\section{Linear drain-current loss from a damaged channel segment}

An n-channel transistor has channel length $L$ and width $W$. Hot carriers have left trapped electrons, with uniform areal density $N$, over a segment of length $fL$, where $0\le f\le 1$. The rest of the channel is undamaged. The quantity sought is the ratio of the drain current $I_d$ after damage to the current $I_{d0}$ before damage, at the same gate voltage and in the limit of small drain voltage.

\subsection{Premises and conventions}

The elementary charge is $q>0$, and $I_d$ is counted positive from drain to source. The coordinate $x$ runs from the source, $x=0$, to the drain, $x=L$. The electron quasi-Fermi potential $V(x)$ is measured from the source, so that $V(0)=0$ and $V(L)=V_d>0$. The derivation uses these premises.

\begin{enumerate}
\item The gradual-channel approximation holds: at each $x$ the charge in the channel follows from one-dimensional electrostatics normal to the gate dielectric. The two segments meet at a sharp boundary.
\item The channel is in strong inversion. The surface potential is $\psi_0+V(x)$, and the depletion charge per area has the constant magnitude $Q_B$. Both $\psi_0$ and $Q_B$ are the same with and without damage.
\item The trapped electrons lie at the interface between dielectric and channel. Their density does not change with $V_d$ or with gate voltage.
\item The mobility does not depend on the electric field or on the density of mobile electrons. It is $\mu_0$ in the undamaged channel and $\mu_0/(1+aN)$ in the damaged segment, with constant $a\ge 0$.
\item The state is steady, no current leaves the channel through the gate or the substrate, and source and drain contacts have no resistance.
\end{enumerate}

\subsection{Local loss of mobile electrons}

Let $C_{ox}$ be the capacitance of the gate dielectric per area, $V_G$ the gate voltage and $V_{FB}$ the flat-band voltage before damage. The voltage across the dielectric is $V_G-V_{FB}-\psi_0-V$. By Gauss's law, $C_{ox}$ times this voltage equals the magnitude of the negative charge per area on the channel side. That charge consists of mobile electrons of areal density $n$, the depletion charge and the trapped electrons:
\begin{equation}
C_{ox}\,(V_G-V_{FB}-\psi_0-V)=qn+Q_B+qN_t(x).
\label{eq:gauss}
\end{equation}
Here $N_t(x)=N$ in the damaged segment and $N_t(x)=0$ elsewhere. Define the threshold voltage before damage, $V_T=V_{FB}+\psi_0+Q_B/C_{ox}$, and the overdrive $V_{ov}=V_G-V_T>0$. Equation \eqref{eq:gauss} becomes
\begin{equation}
qn(x)=C_{ox}\,\bigl[V_{ov}-V(x)\bigr]-qN_t(x).
\label{eq:n}
\end{equation}
At fixed gate voltage and fixed $V$, each trapped electron thus removes one mobile electron. The overdrive $V_{ov}$ refers to the undamaged threshold throughout. With the dimensionless quantities
\begin{equation}
v=\frac{qN}{C_{ox}V_{ov}},\qquad
v_t(x)=\frac{qN_t(x)}{C_{ox}V_{ov}},
\label{eq:v}
\end{equation}
the mobile charge is
\begin{equation}
qn(x)=C_{ox}V_{ov}\left[1-v_t(x)-\frac{V(x)}{V_{ov}}\right].
\label{eq:nv}
\end{equation}
For the damaged segment to hold mobile electrons as $V_d\to0$, the condition $v<1$ is required. At finite drain voltage the sufficient condition is $V_d<(1-v)V_{ov}$, since $V(x)\le V_d$. Both conditions are assumed from here on.

\subsection{Current continuity and the sum of resistances}

Drift and diffusion together give a current proportional to the gradient of the quasi-Fermi potential:
\begin{equation}
I_d=W\,\frac{\mu_0}{1+aN_t(x)}\,qn(x)\,\frac{dV}{dx}.
\label{eq:current}
\end{equation}
By premise 5, $I_d$ has the same value at every $x$. Since $I_d$, the mobility and $n$ are positive, $V$ rises monotonically from $0$ to $V_d$. Insert \eqref{eq:nv}, solve for $dV/dx$ and integrate over the channel. With
\begin{equation}
G_0=\frac{W\mu_0C_{ox}V_{ov}}{L}
\label{eq:G0}
\end{equation}
the result is
\begin{equation}
G_0V_d=I_d\,\frac1L\int_0^L
\frac{1+aN_t(x)}{1-v_t(x)-V(x)/V_{ov}}\,dx.
\label{eq:exact}
\end{equation}

The unknown profile $V(x)$ can be eliminated by bounds. Write $d=V_d/V_{ov}$ and define
\begin{equation}
S(d)=\frac1L\int_0^L\frac{1+aN_t(x)}{1-v_t(x)-d}\,dx
=\frac{1-f}{1-d}+\frac{f(1+aN)}{1-v-d}.
\label{eq:S}
\end{equation}
The second form follows because the integrand is constant in each segment and the damaged parts have total length $fL$. Since $0\le V(x)/V_{ov}\le d$, the integrand in \eqref{eq:exact} lies between its values for $V=0$ and $V=V_d$. Therefore
\begin{equation}
I_d\,S(0)\le G_0V_d\le I_d\,S(d),
\qquad\text{or}\qquad
\frac{1}{S(d)}\le\frac{I_d}{G_0V_d}\le\frac{1}{S(0)}.
\label{eq:bounds}
\end{equation}
As $V_d\to0$, $S(d)\to S(0)$, and the two bounds meet:
\begin{equation}
\lim_{V_d\to0}\frac{V_d}{I_d}=\frac{S(0)}{G_0}
=\frac{(1-f)L}{W\mu_0C_{ox}V_{ov}}
+\frac{fL\,(1+aN)}{W\mu_0C_{ox}V_{ov}(1-v)}.
\label{eq:series}
\end{equation}
The first term is the resistance of the undamaged part and the second that of the damaged part. They add because the same current passes through both and their voltage drops sum to $V_d$.

Before damage, $N_t=0$ everywhere. Equation \eqref{eq:current} can then be integrated directly:
\begin{equation}
I_{d0}=\frac{W\mu_0C_{ox}}{L}\int_0^{V_d}(V_{ov}-V)\,dV
=G_0V_d\left(1-\frac d2\right).
\label{eq:fresh}
\end{equation}
Its small-voltage limit is $I_{d0}/V_d\to G_0$. Division of the two limiting conductances gives the required ratio,
\begin{equation}
\boxed{\;
r\equiv\lim_{V_d\to0}\frac{I_d}{I_{d0}}
=\frac{1}{1-f+f\,\dfrac{1+aN}{1-v}},
\qquad v=\frac{qN}{C_{ox}V_{ov}}<1.\;}
\label{eq:result}
\end{equation}
The position of the damaged segment does not enter, because \eqref{eq:S} at $d=0$ depends on its length alone.

\subsection{Error bracket at finite drain voltage}

Equations \eqref{eq:bounds} and \eqref{eq:fresh} also bound the current ratio at a finite drain voltage:
\begin{equation}
\frac{1}{S(d)(1-d/2)}\le\frac{I_d}{I_{d0}}
\le\frac{1}{S(0)(1-d/2)}.
\label{eq:bracket}
\end{equation}
The limiting ratio $r=1/S(0)$ lies in the same interval. It is below the upper bound because $1-d/2<1$. It is above the lower bound because each term of $S(d)(1-d/2)$ is at least as large as the matching term of $S(0)$:
\begin{equation}
\frac{1-d/2}{1-d}\ge1,\qquad
\frac{(1-d/2)(1-v)}{1-v-d}\ge1.
\end{equation}
The second inequality follows from $(1-d/2)(1-v)-(1-v-d)=d(1+v)/2\ge0$. The width of the interval in \eqref{eq:bracket} is therefore an upper bound on the difference between the ratio at finite $V_d$ and $r$, wherever the damage lies.

\subsection{How number loss and mobility loss combine}

The resistance per length of the damaged segment exceeds that of the undamaged channel by the factor
\begin{equation}
g=\frac{1+aN}{1-v}.
\label{eq:g}
\end{equation}
Mobility and electron number multiply in the local conductivity, so their loss factors multiply in $g$. Since $1/(1-v)=1+v/(1-v)$, the relative rise of the channel resistance is
\begin{equation}
\frac1r-1=f(g-1)
=f\left[aN+\frac{v}{1-v}+aN\,\frac{v}{1-v}\right].
\label{eq:split}
\end{equation}
The terms in the bracket are the mobility loss alone, the number loss alone and their product. Bringing them to a common denominator gives $g-1=(aN+v)/(1-v)$, so the fractional current loss is
\begin{equation}
1-r=\frac{f(g-1)}{1+f(g-1)}
=\frac{f(aN+v)}{1-v+f(aN+v)}.
\label{eq:loss}
\end{equation}

At fixed overdrive let $b=q/(C_{ox}V_{ov})$, so that $v=bN$. To first order in $N$, \eqref{eq:loss} becomes
\begin{equation}
1-r=f(a+b)N+O(N^2).
\label{eq:weak}
\end{equation}
In this order the two mechanisms add, and the loss depends on the product $fN$, which is the total number of trapped electrons divided by the gate area $WL$.

The overdrive separates the mechanisms. With $N$, $a$ and $f$ fixed, $v$ falls as $V_{ov}$ rises, and
\begin{equation}
\lim_{V_{ov}\to\infty}r=\frac{1}{1+faN}.
\label{eq:highov}
\end{equation}
Mobility loss alone remains in this limit of the model. In the opposite limit, $V_{ov}\to qN/C_{ox}$ from above, $v\to1$ and $r\to0$ for every $f>0$: the damaged segment has lost its mobile electrons and blocks the series path.

Equation \eqref{eq:split} can also be solved for the trapped density. With $\rho=1/r-1$, the relation $\rho(1-bN)=f(a+b)N$ gives
\begin{equation}
N=\frac{\rho}{f(a+b)+b\rho}.
\label{eq:inverse}
\end{equation}
This converts a chosen limit on current loss into a limit on trapped density when $f$, $a$ and $b$ are known.

\subsection{Why the arrangement of the damage matters}

First compare the segment with the same number of trapped electrons spread evenly over the whole channel. The density is then $fN$, and \eqref{eq:result} with a damaged fraction of one gives
\begin{equation}
r_{\mathrm{even}}=\frac{1-fv}{1+faN}.
\label{eq:even}
\end{equation}
Subtraction of the two relative resistances yields
\begin{equation}
\frac1r-\frac1{r_{\mathrm{even}}}
=f(a+b)N\left[\frac1{1-v}-\frac1{1-fv}\right]
=\frac{f(1-f)(aN+v)\,v}{(1-v)(1-fv)}\ge0.
\label{eq:concentration}
\end{equation}
At equal total trapped charge, concentration in a segment thus lowers the current at least as much as even spreading. The difference contains the factor $v$: it comes from the nonlinear factor $1/(1-v)$ and vanishes if the traps reduce the mobility alone.

Next let the damage fill a strip that runs from source to drain and covers the fraction $f$ of the width. In the limit $V_d\to0$ each strip has uniform conductivity, so $V=V_dx/L$ in both. No transverse gradient of $V$ exists, and the strips conduct in parallel:
\begin{equation}
r_{\mathrm{strip}}=1-f+\frac fg.
\label{eq:strip}
\end{equation}
Multiplication by $1/r=1-f+fg$ gives
\begin{equation}
\frac{r_{\mathrm{strip}}}{r}
=1+f(1-f)\frac{(g-1)^2}{g}\ge1.
\label{eq:striprat}
\end{equation}
The average over conductivities therefore overestimates the current through a damaged segment in series whenever $0<f<1$ and $g>1$.

\subsection{Illustration: a 60 nm channel damaged over half its length}

Consider a model transistor with $L=$ 60 nm, $W=$ 1000 nm and $f=$ 0.5, at an overdrive of 0.5 V before damage. The gate dielectric has an assumed thickness of 2 nm and an assumed relative permittivity of 4. The undamaged mobility is assumed to be 200 $\mathrm{cm^2/(V\,s)}$. The damaged half has an assumed trapped density $N=$ 10¹² $\mathrm{cm^{-2}}$ and an assumed mobility coefficient $a=$ 2 × 10⁻¹³ $\mathrm{cm^2}$. All results below belong to this model.

The capacitance follows from the parallel-plate formula, $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$, where $\varepsilon_r$ is the relative permittivity and $t_{ox}$ the thickness of the dielectric. The local threshold shift is $qN/C_{ox}=$ 90.5 mV, and hence $v=$ 0.181, which satisfies $v<1$. The mobility factor is $1+aN=$ 1.20, the number factor is $1/(1-v)=$ 1.22, and their product is $g=$ 1.47.

Before damage the channel resistance at small drain voltage is $1/G_0=$ 339 $\Omega$. After damage the intact half contributes 169 $\Omega$ and the damaged half 248 $\Omega$, a total of 418 $\Omega$. The current ratio is
\begin{equation}
r=\frac{1}{1-f+fg}=0.811,
\end{equation}
a linear drain-current loss of 18.9 percent. In the relative resistance rise of 0.233, mobility loss alone accounts for 0.100, number loss alone for 0.110, and their product for 0.0221.

For a drain voltage of 10 mV, \eqref{eq:bracket} confines the ratio to the interval from 0.8010 to 0.8195, whether the damaged half adjoins the source or the drain. The same trapped electrons spread evenly over the channel would give $r_{\mathrm{even}}=$ 0.827, and a damaged strip over half the width would give $r_{\mathrm{strip}}=$ 0.841. Both exceed $r$, in agreement with \eqref{eq:concentration} and \eqref{eq:striprat}. If the permitted current loss is 10 percent, \eqref{eq:inverse} sets the limit on the trapped density in the damaged half at 5.28 × 10¹¹ $\mathrm{cm^{-2}}$.

The comparison of damage arrangements in \eqref{eq:concentration} and \eqref{eq:striprat} is plotted against the trapped density $N$ of the segment, with $f=$ 0.5, $V_{ov}=$ 0.5 V, $a=$ 2 × 10⁻¹³ $\mathrm{cm^2}$ and the same gate dielectric; at each $N$ all three arrangements hold the same number of trapped electrons. The curves leave $r=1$ with a common slope and then separate, with the segment in series always lowest. As $N$ approaches $C_{ox}V_{ov}/q=$ 5.53 × 10¹² $\mathrm{cm^{-2}}$, the segment blocks the current, while the other two arrangements still conduct.

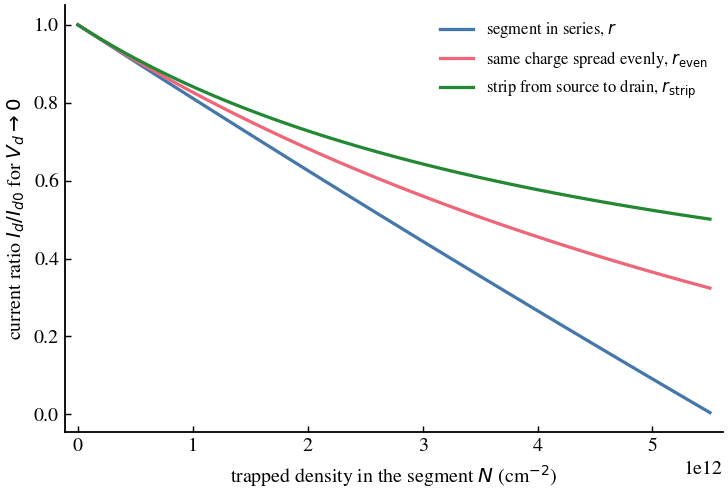

